Thermal Kubo formula from a gravitational potential, worked for a tight-binding chain

PROBLEM

An electron chain carries heat between two contacts that pass no net particle current. I want its thermal conductivity from an equilibrium correlation function, then the heat current and the open-circuit difference in electrochemical potential.

Given: mean temperature T = 300 K, temperature difference ΔT = 3 K, chain length ℓ = 1000 nm.

Assumed parameters of the model chain:
- site spacing a = 0.5 nm
- hopping energy t₀ = 0.1 eV, so ε(q) = −2t₀ cos(qa)
- chemical potential μ at δ = 0.05 eV above the band bottom
- relaxation time τ = 5 × 10⁻¹⁴ s, the same for all states
- cross-section A = 1 nm² per chain, for an array of parallel uncoupled chains

Conventions: two spin states per q; electrons are the sole heat carriers; the heat current is the energy current minus μ times the particle current. Currents are per chain, so the "volume" in the Kubo formula is ℓ and κ has the unit W m/K. A prime on a field means d/dx.

SOLUTION

1. The field that couples to heat

A temperature gradient is no term in a Hamiltonian, so I introduce a mechanical field that does the same work. With site energy hⱼ, site number nⱼ and kⱼ = hⱼ − μnⱼ, I add

F = Σⱼ (ψⱼ kⱼ + Uⱼ nⱼ)

to K = H − μN. Here ψ is the dimensionless gravitational potential and U an ordinary potential energy. Both vary slowly and are kept to first order.

In equilibrium with static fields, ρ ∝ exp[−(K + F)/(k_B T)]. Read as a local state exp[−Σⱼ βⱼ(hⱼ − μⱼnⱼ)], this has βⱼ = (1 + ψⱼ)/(k_B T) and μⱼ = μ − Uⱼ. Hence

T′/T = −ψ′ and μ′ = −U′.

The Hamiltonian is real in the site basis and the current operators are imaginary, so both currents vanish in this state. Gradients must therefore cancel fields, and the currents per chain depend on the sums alone:

j_Q = −L_QQ (ψ′ + T′/T) − L_QN (U′ + μ′)
j_N = −L_NQ (ψ′ + T′/T) − L_NN (U′ + μ′)

It remains to find the response to ψ and U at uniform T and μ.

2. Linear response

I switch the fields on as exp(st) and look at time 0, taking ℓ → ∞ before s → 0. With β = 1/(k_B T), ρ₀ = e^(−βK)/Z and O(t) = e^(iKt/ħ) O e^(−iKt/ħ), integrating d/dλ of e^(λK) F e^(−λK) from 0 to β gives

[F, ρ₀] = ρ₀ ∫₀^β dλ e^(λK) [K, F] e^(−λK) = −iħ ρ₀ ∫₀^β dλ Ḟ(−iħλ).

Put into the first-order equation of motion for ρ, this yields

⟨J⟩ = −∫₀^∞ dt e^(−st) ∫₀^β dλ ⟨Ḟ(−iħλ) J(t)⟩.

The fields also alter the current operator itself, but the mean of that change in ρ₀ is zero by the same reality argument.

For uniform gradients I need Ḟ. Let M be the one-electron matrix of H − μN and X the position matrix. The ψ part of F is ψ′(XM + MX)/2 and the U part is U′X. Their time derivatives are ψ′J_Q and U′J_N, with

J_Q = (i/2ħ)[M², X], J_N = (i/ħ)[M, X].

On a plane wave these become (ε − μ)v and v, where v = (1/ħ)dε/dq = (2t₀a/ħ) sin(qa). So Ḟ = ψ′J_Q + U′J_N, and dividing ⟨J⟩ by ℓ gives, for a, b = Q or N,

L_ab = (1/ℓ) ∫₀^∞ dt e^(−st) ∫₀^β dλ ⟨J_b(−iħλ) J_a(t)⟩, s → 0.

3. From L to κ

Now I remove the mechanical fields. If there are no mobile particles, j_Q = −L_QQ T′/T and κ = L_QQ/T. In the chain the particles move, and j_N = 0 requires μ′ = −(L_NQ/L_NN) T′/T. Inserting this into j_Q:

κ = (L_QQ − L_QN L_NQ/L_NN)/T.

With a potential U present, μ′ is replaced by (μ + U)′, the gradient of the electrochemical potential.

4. Constant relaxation time

For the free chain J_Q and J_N commute with K, so their correlations depend on neither λ nor t. The model's scattering premise is that they decay as exp(−t/τ). The λ integral then gives β and the time integral gives τ.

Both mean currents vanish because v is odd in q. Each occupied state fluctuates with variance f(1 − f), where f is the Fermi function, and βf(1 − f) = −∂f/∂ε. Writing L₀ = L_NN, L₁ = L_NQ = L_QN, L₂ = L_QQ:

Lₙ = 2τ ∫ dq/(2π) v² (ε − μ)ⁿ (−∂f/∂ε), over −π/a < q < π/a.

With y = qa and z = (ε − μ)/(k_B T) = [2t₀(1 − cos y) − δ]/(k_B T), this is

Lₙ = C (k_B T)ⁿ⁻¹ Iₙ
C = 8a t₀² τ/(πħ²)
Iₙ = ∫₀^π dy sin²y zⁿ/[4 cosh²(z/2)]

and therefore

κ = C k_B (I₂ − I₁²/I₀).

Unit check: C has the unit m · J² · s/(J² s²) = m/s, and times k_B in J/K that is W m/K.

5. Numbers

k_B T = 25.9 meV
C = 1.47 × 10⁶ m/s
I₀ = 0.0754, I₁ = 0.0619, I₂ = 0.211

L_NN = C I₀/(k_B T) = 4.29 × 10⁶ m/(eV s)
L_NQ = L_QN = C I₁ = 9.09 × 10⁴ m/s
L_QQ = C k_B T I₂ = 1.29 × 10⁻¹⁵ W m

With the electrochemical potential held flat, the heat coefficient would be

L_QQ/T = 4.29 × 10⁻¹⁸ W m/K.

At zero particle current,

κ = 3.26 × 10⁻¹⁸ W m/K,

which is 0.760 of the former. The reduction has a plain reading. With weight w = sin²y/[4 cosh²(z/2)] and mean z̄ = I₁/I₀, the bracket I₂ − I₁²/I₀ equals ∫₀^π dy w (z − z̄)². So κ measures the spread of the heat carried per electron, and its mean drops out.

The two heat coefficients coincide at mid-band, δ = 2t₀, and separate toward both band edges, where κ falls well below L_QQ/T. Both are plotted per cross-section A against δ across the whole band, with T = 300 K, t₀ = 0.1 eV, a = 0.5 nm, τ = 5 × 10⁻¹⁴ s and A = 1 nm² held fixed.

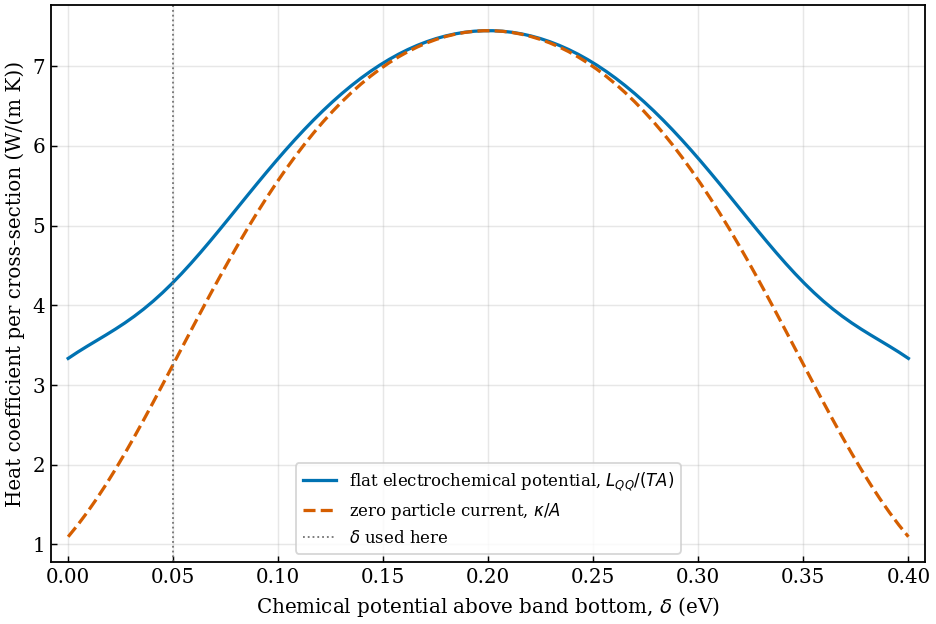

As a check I replaced the q integral by the sum over the 200 allowed q values of a ring with as many sites, straight from the current fluctuations. It gives κ = 3.26 × 10⁻¹⁸ W m/K.

The array of chains has

κ/A = 3.26 W/(m K).

Before using κ for the whole length I compare scales. The largest mean free path is 2t₀aτ/ħ = 7.60 nm, less than a hundredth of ℓ, so I use the local law with a uniform gradient. The heat current from hot to cold is

κΔT/ℓ = 9.78 pW per chain.

The electrochemical potential of the hot end minus that of the cold end is

−(L_NQ/L_NN) ΔT/T = −(I₁/I₀) k_B ΔT = −0.212 meV.

The hot end lies lower: this difference drives electrons back and cancels their thermal drift from hot to cold.

RESULT

κ = (L_QQ − L_QN L_NQ/L_NN)/T = 3.26 × 10⁻¹⁸ W m/K per chain, for the assumed chain in linear response with one relaxation time.